Steady photolysis profile beneath an etching resist surface

An ArF methacrylate resist in an argon plasma is eroded at its surface while vacuum-ultraviolet light at 104.8 nm and 106.7 nm converts groups below that surface. Recession carries each layer of resist towards stronger light and finally removes it. The derivation below finds the fraction of groups still unreacted at each depth, and the depth at which half have reacted.

Premises and conventions

1. The surface is flat and recedes at a constant speed v. Depth z is measured from the moving surface into the resist.

2. Light enters at normal incidence. F is the photon flux just inside the surface, in photons per area and time, summed over the two lines. It is constant in time.

3. Both lines have the same absorption coefficient a, defined with base e, and photolysis leaves a unchanged. No light returns from the layer beneath the resist. By the Beer–Lambert law, the flux at depth z is then F exp(−a z).

4. A group in a local photon flux Φ reacts with probability sΦ per unit time. The photolysis cross-section s is the same for both lines and includes the probability that an absorbed photon causes the reaction.

5. Groups react by photolysis alone and are not replaced. The resist beneath the surface neither flows nor shrinks.

6. Exposure and recession start together at t = 0, when every group is unreacted.

The unreacted fraction n is the number of unreacted groups in a thin layer divided by the number initially there.

Step 1: Follow one layer of resist

Take a layer that lies at depth x below the original surface. At an earlier or present time u the surface has receded by v u, so the layer lies at depth x − v u below it. This holds until the surface reaches the layer at u = x/v.

By premises 3 and 4, the layer loses unreacted groups according to

dn/du = −s F exp[−a (x − v u)] n.   (1)

Dividing by n and integrating from u = 0, where n = 1, to u = t gives

ln n = −s F exp(−a x) ∫₀ᵗ exp(a v u) du.

The integral equals [exp(a v t) − 1]/(a v). Hence

ln n = −[s F/(a v)] exp(−a x) [exp(a v t) − 1].   (2)

Step 2: Express the result in depth below the moving surface

At time t the layer lies at z = x − v t, so x = z + v t. Inserting this in (2) gives

exp(−a x) [exp(a v t) − 1] = exp(−a z) [1 − exp(−a v t)].

Define the dimensionless number

K = s F/(a v).   (3)

Here s F is the reaction rate per group at the surface, and 1/(a v) is the time in which the surface recedes by one attenuation length 1/a. K is their product. The fraction at depth z and time t is

n(z, t) = exp{−K exp(−a z) [1 − exp(−a v t)]}.   (4)

Step 3: Take the steady limit

In a resist thick enough for recession to continue, let t grow at fixed z. The term exp(−a v t) tends to zero, and (4) becomes

n(z) = exp[−K exp(−a z)] = exp{−[s F/(a v)] exp(−a z)}.   (5)

This is the steady profile. It can be checked against the balance at fixed z. Recession brings resist from greater depth to smaller depth, so the balance is

∂n/∂t − v ∂n/∂z = −s F exp(−a z) n.

In the steady state ∂n/∂t = 0, which leaves

v dn/dz = s F exp(−a z) n.   (6)

Differentiating (5) gives dn/dz = a K exp(−a z) n. Multiplying by v and using a v K = s F reproduces (6). The boundary condition is also met: n tends to 1 as z grows, because exp(−a z) in (5) tends to zero.

Step 4: Find the half-conversion depth

Set n = 1/2 in (5) and take logarithms:

K exp(−a z½) = ln 2.

Solving for the depth gives

z½ = (1/a) ln(K/ln 2) = (1/a) ln[s F/(a v ln 2)].   (7)

This depth is positive when K > ln 2. When K = ln 2, half conversion occurs at the surface itself. When K < ln 2, the surface fraction exp(−K) exceeds 1/2. Since (6) makes n increase with depth, no remaining layer is then half converted.

Step 5: Read the effect of flux and etch speed

Write K = exp(ln K) in (5):

n(z) = exp{−exp[−a (z − (ln K)/a)]}.

The quantities s, F and v enter through K alone. At fixed a, changing them shifts the profile along z without changing its shape; the surface cuts off the part at negative z. Doubling v halves K and therefore reduces z½ by (ln 2)/a, provided the new depth is still positive. Doubling F increases z½ by the same amount.

The width of the transition follows in the same way. The fraction n = 1/10 requires K exp(−a z) = ln 10, and n = 9/10 requires K exp(−a z) = ln(10/9). Subtracting the two depths gives

w = (1/a) ln[ln 10/ln(10/9)] = 3.08/a.   (8)

Both depths lie in the resist when K > ln 10 and the film is thick enough. The width then depends on a alone.

Step 6: Account for a finite removed thickness

After a thickness d = v t has been removed, (4) has the form of (5) with K replaced by K [1 − exp(−a d)]. The half-conversion depth is therefore

z½(d) = z½ + (1/a) ln[1 − exp(−a d)],   (9)

when this value is positive. The logarithm is negative, so the half-conversion depth approaches its steady value from below. Under the premises, (9) also applies to a finite film as long as the depth found lies within the remaining resist.

Numerical illustration: a model ArF methacrylate resist in argon plasma

Let each of the two argon lines deliver an assumed irradiance of 100 W/m² just inside the resist. A photon of wavelength λ has energy hc/λ, where h is the Planck constant and c the speed of light. An irradiance P therefore corresponds to a photon flux Pλ/(hc). Adding the two lines gives

F = P (λ₁ + λ₂)/(hc) = 1.06 × 10¹⁶ cm⁻² s⁻¹.

The other model parameters are also assumed:

Absorption coefficient: a = 0.02 nm⁻¹
Photolysis cross-section: s = 10⁻¹⁷ cm²
Recession speed: v = 1 nm/s
Initial resist thickness: 400 nm

The surface reaction rate is s F = 0.106 s⁻¹, and a v = 0.0200 s⁻¹. Their ratio is

K = 5.32.

This exceeds ln 2, so a half-conversion depth exists. Equation (7) gives

z½ = 102 nm.

At the surface, the steady unreacted fraction is exp(−K) = 0.00488. The transition from n = 1/10 to n = 9/10 spans w = 154 nm.

Now consider the moment when 150 nm of resist has been removed and 250 nm remains. Equation (9) gives a half-conversion depth of 99.4 nm, which is 2.55 nm less than the steady value. The profiles from (5) and (4) are:

Depth (nm) | Steady n | n after 150 nm removed
0 | 0.00488 | 0.00635
50 | 0.141 | 0.156
100 | 0.487 | 0.504
150 | 0.767 | 0.777
200 | 0.907 | 0.912

For this model resist, doubling the recession speed at the same photon flux would reduce the steady half-conversion depth by 34.7 nm, to 67.3 nm.

How does the steady profile change as the surface recedes faster? The plot shows n(z) from (5) for recession speeds of 1, 2, 4 and 8 nm/s, with a = 0.02 nm⁻¹ and s F = 0.106 s⁻¹ held fixed. Each doubling of v shifts the profile towards the surface by the same distance, and at the highest speed the unreacted fraction stays above 1/2 even at the surface, so no half-conversion depth remains.

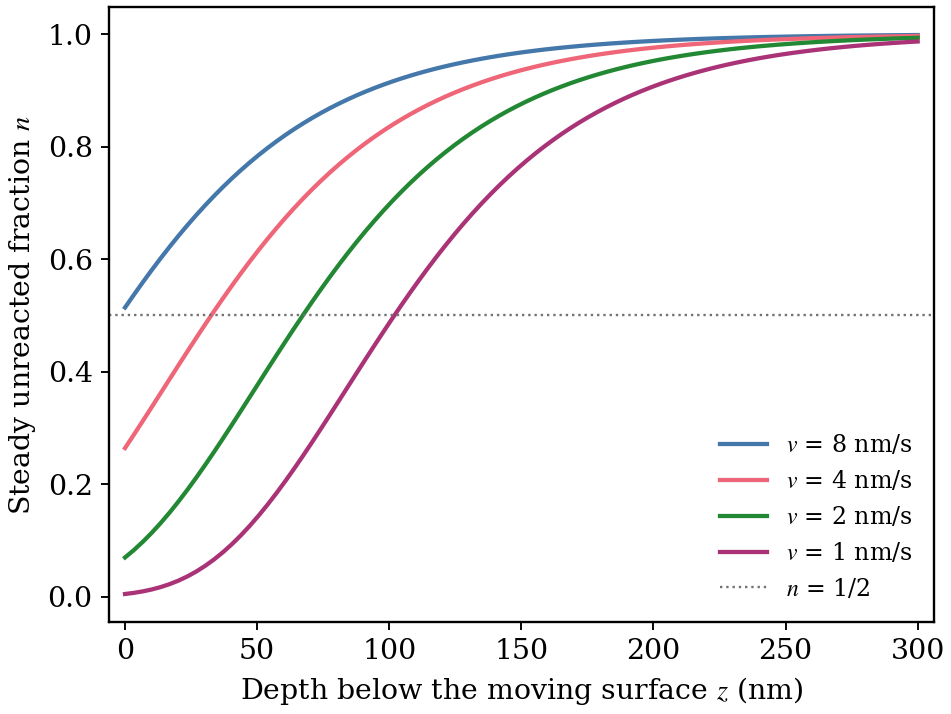

